\section*{Wavefront curvature at a Littrow grating: a two-ray model}

A Littrow grating selects a wavelength through the angle at which light strikes it. If the wavefront is curved, the two edges of the beam arrive at different angles and select different wavelengths. Two rays and one circular arc suffice to calculate this spread in closed form, and to find the bend of the grating that removes it.

\subsection*{Setting and conventions}

Consider a model ArF laser whose CaF$_2$ prisms are heated after a jump in duty cycle. The heating enters the model through one quantity: the beam that reaches the grating is a diverging cylindrical wave with radius of curvature $R=$ 1000 m. The other parameters are assumed: a centre wavelength $\lambda_0$ of 193 nm, a beam width $w$ of 20 mm at the grating, and an angle $\theta$ of 78$^\circ$ between the central ray and the grating normal.

The conventions are as follows.
\begin{itemize}
\item The grooves are parallel to the axis of the cylindrical wave, so the problem lies in a plane. The wave comes from a point $S$ in this plane, and the central ray meets the grating at $O$, with $SO=R$.
\item The edge rays leave $S$ at angles $+\beta$ and $-\beta$ to the central ray. The sign is chosen so that the $+\beta$ ray strikes a flat grating at the larger angle, $\theta+\beta$, which is taken to be below $90^\circ$.
\item The width $w$ is the chord of the wavefront of radius $R$ between the edge rays:
\begin{equation}
w=2R\sin\beta .
\label{eq:width}
\end{equation}
\item The grating radius $R_g$ is positive if the grating is concave towards the incoming beam. A flat grating has $1/R_g=0$.
\item The groove pitch $d$, measured along the surface, is uniform and does not change when the grating is bent.
\end{itemize}

Each small patch of the surface is treated as a plane grating. In order $m$, light that arrives at angle $i$ to the local normal returns along its own path if
\begin{equation}
m\lambda=2d\sin i .
\label{eq:littrow}
\end{equation}
This $\lambda$ is the locally retroreflected wavelength. The central ray has $i=\theta$, so $\lambda_0=(2d/m)\sin\theta$, and for any other ray
\begin{equation}
\frac{\lambda}{\lambda_0}=\frac{\sin i}{\sin\theta}.
\label{eq:ratio}
\end{equation}
The measure of line broadening used here is the signed difference between the edges, $\Delta\lambda=\lambda(+\beta)-\lambda(-\beta)$.

\subsection*{Step 1: the flat grating}

On a flat grating the edge rays have $i=\theta\pm\beta$. Equation (\ref{eq:ratio}) gives
\begin{equation}
\Delta\lambda=\lambda_0\,\frac{\sin(\theta+\beta)-\sin(\theta-\beta)}{\sin\theta}
=\frac{2\lambda_0\sin\beta}{\tan\theta}.
\end{equation}
With the width from (\ref{eq:width}) this becomes
\begin{equation}
\Delta\lambda_{\rm flat}=\frac{\lambda_0 w}{R\tan\theta}.
\label{eq:flat}
\end{equation}
No small-angle approximation has been made. Moreover, $\sin(\theta+\beta')$ rises steadily with $\beta'$ as long as the incidence angle stays below $90^\circ$. The difference between the edges is therefore also the full range of wavelengths selected by all the rays between them.

For the model laser, the half-angle $\beta$ is 10 microradians and the spread is 0.820 pm.

\subsection*{Step 2: the bent grating}

Now let the grating be a circular arc of radius $R_g$ through $O$. Put $S$ at the origin and $O$ at $(R,0)$. The unit normal at $O$, on the side of the incoming beam, is
\begin{equation}
\mathbf n=(-\cos\theta,\ \sin\theta).
\end{equation}
The centre of the arc lies at
\begin{equation}
\mathbf C=(R,0)+R_g\mathbf n=(R-R_g\cos\theta,\ R_g\sin\theta).
\label{eq:centre}
\end{equation}

A ray with direction $\mathbf u=(\cos\beta,\sin\beta)$ meets the arc at $\mathbf P=t\,\mathbf u$, where $t$ is its length. The local normal is $\mathbf N=(\mathbf C-\mathbf P)/R_g$. In two dimensions, write $\mathbf a\times\mathbf b=a_xb_y-a_yb_x$. The sine of the incidence angle is then $\sin i=\mathbf u\times\mathbf N$. Since $\mathbf P$ is parallel to $\mathbf u$, the unknown length $t$ drops out:
\begin{equation}
\sin i=\frac{\mathbf u\times\mathbf C}{R_g}
=\sin\theta\cos\beta+\left(\cos\theta-\frac{R}{R_g}\right)\sin\beta .
\label{eq:sini}
\end{equation}
For $1/R_g=0$ the right-hand side is $\sin(\theta+\beta)$, as it must be for a flat grating.

The first term in (\ref{eq:sini}) is the same for both edge rays, while the second changes sign. Subtraction leaves the second term twice, and with (\ref{eq:width}) and (\ref{eq:ratio})
\begin{equation}
\Delta\lambda=\frac{\lambda_0 w}{\sin\theta}\left(\frac{\cos\theta}{R}-\frac{1}{R_g}\right)
=\frac{\lambda_0 w}{R\tan\theta}\left(1-\frac{R}{R_g\cos\theta}\right).
\label{eq:main}
\end{equation}
This is the closed solution of the two-ray model. For a beam of nonzero width, it vanishes if and only if
\begin{equation}
R_g=\frac{R}{\cos\theta}.
\label{eq:match}
\end{equation}
A diverging wave thus needs a grating that is concave towards the beam. A converging wave has negative $R$ in this convention and needs a convex grating.

There is a simple picture behind the matched radius. Inserting (\ref{eq:match}) into (\ref{eq:centre}) gives $\mathbf C=(0,R\tan\theta)$. The centre of the arc lies directly beside the source, on a line perpendicular to the central ray. Rays at $+\beta$ and $-\beta$ pass this centre at the same distance, $R\tan\theta\cos\beta$, and hence strike the arc at the same angle.

\subsection*{Step 3: numbers for the model laser}

The matched grating radius is 4810 m. To see how deep this bend is, note that to lowest order in $w/R$ the beam covers a length $w/\cos\theta$ on the grating. An arc of chord $L$ and radius $R_g$ has depth $L^2/(8R_g)$ to lowest order in $L/R_g$, so
\begin{equation}
\text{depth}=\frac{(w/\cos\theta)^2}{8R/\cos\theta}=\frac{w^2}{8R\cos\theta}.
\label{eq:sag}
\end{equation}
The illuminated length is 96.2 mm and the depth of the bend is 240 nm.

Equation (\ref{eq:main}) gives the spread for four combinations of beam and grating. In the table, ``concave'' and ``convex'' both refer to a radius of magnitude 4810 m.

\begin{center}
\begin{tabular}{lll}
\hline
Beam at the grating & Grating & $\Delta\lambda$ (pm)\\
\hline
diverging, $R=$ 1000 m & flat & 0.820\\
diverging, $R=$ 1000 m & concave & 0\\
diverging, $R=$ 1000 m & convex & 1.64\\
plane & concave & −0.820\\
\hline
\end{tabular}
\end{center}

The third row shows the cost of a sign error: the bend doubles the spread. The fourth row follows from (\ref{eq:main}) as $R\to\infty$ at fixed $w$ and $R_g$. If the prisms cool until the beam is plane while the bend stays in place, the spread returns with its original magnitude and the opposite sign. The bend therefore has to follow the thermal state of the prisms.

The three lines of spread against grating curvature are parallel, and each crosses zero at a different bend. They follow (\ref{eq:main}) for diverging beams with $R=$ 1000 m and $R=$ 800 m and for a plane beam, with $\lambda_0=$ 193 nm, $w=$ 20 mm and $\theta=$ 78$^\circ$ held fixed. The curvature is measured in units of the matched value for $R=$ 1000 m, so that 0 is the flat grating, 1 the concave grating and $-1$ the convex grating of the table.

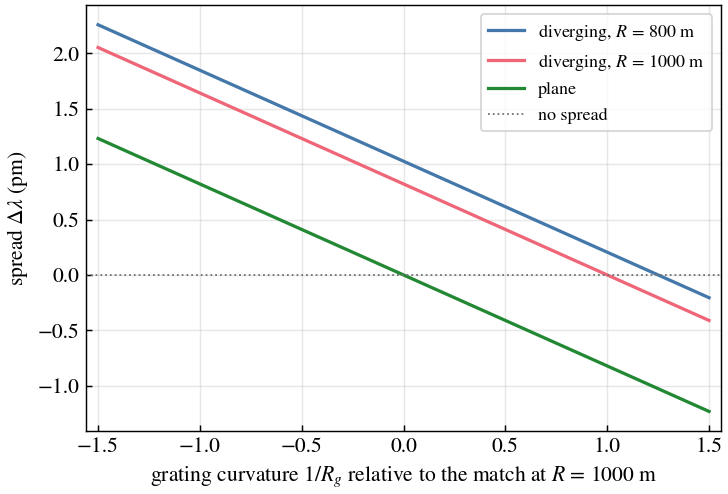

\subsection*{Step 4: comparison with the general statement}

The general first-order argument applies to a beam with smoothly varying direction. Let $x$ be the distance from the central ray across the beam. At $x$ the ray direction has turned by $x/R$. The corresponding distance along the grating is $x/\cos\theta$, so the grating normal has turned by $x/(R_g\cos\theta)$. The incidence angle is
\begin{equation}
i(x)\simeq\theta+\frac{x}{R}-\frac{x}{R_g\cos\theta}.
\end{equation}
Differentiating (\ref{eq:littrow}) gives $d\lambda/\lambda=di/\tan\theta$. Across the full width $w$ this yields
\begin{equation}
\Delta\lambda\simeq\frac{\lambda_0}{\tan\theta}\left(\frac{w}{R}-\frac{w}{R_g\cos\theta}\right).
\end{equation}
This is the same expression as (\ref{eq:main}). What the general argument finds to first order, the two-ray model reproduces without expansion, provided that $w$ is the chord defined in (\ref{eq:width}). The factor $1/\cos\theta$ in the matched radius has a clear origin: the beam is stretched along the grating, so the surface must turn more slowly per unit length than the wavefront.

A third ray shows what ``first order'' leaves out. On the matched arc, (\ref{eq:sini}) reduces to $\sin i=\sin\theta\cos\beta$. The edge rays agree with each other but differ from the central ray:
\begin{equation}
\lambda_0-\lambda(\pm\beta)=\lambda_0(1-\cos\beta)\simeq\frac{\lambda_0w^2}{8R^2}.
\label{eq:resid}
\end{equation}
Since $\cos\beta'$ falls steadily from the centre to either edge, this is the full range of selected wavelengths on the matched arc. It is quadratic in $w/R$, whereas the flat-grating spread is linear. For the model laser it amounts to 9.65 × 10⁻⁶ pm, which is a fraction 1.18 × 10⁻⁵ of the spread on the flat grating.

Even this remainder can be removed by a different curve. Let the grating be described by its distance $r(\beta)$ from $S$. A small step along it has a radial part $dr$ and a transverse part $r\,d\beta$, so $\tan i=(dr/d\beta)/r$. Requiring $i=\theta$ for every ray gives
\begin{equation}
r(\beta)=R\,e^{\beta\tan\theta},
\end{equation}
a logarithmic spiral. Its radius of curvature is $r\sqrt{1+\tan^2\theta}=r/\cos\theta$. At $O$, where $r=R$, this is the matched radius (\ref{eq:match}). The matched circular arc is thus the circle that shares position, tangent and curvature with the spiral at $O$.

\subsection*{Exercises}

\textbf{1. The prisms heat further.} The grating is matched to $R=$ 1000 m. The wavefront radius then drops to 800 m at the same beam width. Find the new spread and the new matched radius.

\emph{Solution.} Insert the new wavefront radius $R'$ and the old grating radius $R/\cos\theta$ into (\ref{eq:main}):
\begin{equation}
\Delta\lambda=\frac{\lambda_0w}{\tan\theta}\left(\frac1{R'}-\frac1R\right).
\end{equation}
The spread is 0.205 pm. It vanishes again at a grating radius of 3850 m.

\textbf{2. Tolerance of the bend.} At $R=$ 1000 m the magnitude of the spread must not exceed 0.05 pm. How accurately must the grating curvature be set?

\emph{Solution.} Write the curvature as $1/R_g=(1+\eta)\cos\theta/R$, where $\eta$ is its relative error. Equation (\ref{eq:main}) gives $\Delta\lambda=-\eta\,\Delta\lambda_{\rm flat}$. The magnitude of $\eta$ may therefore be at most 6.09 percent.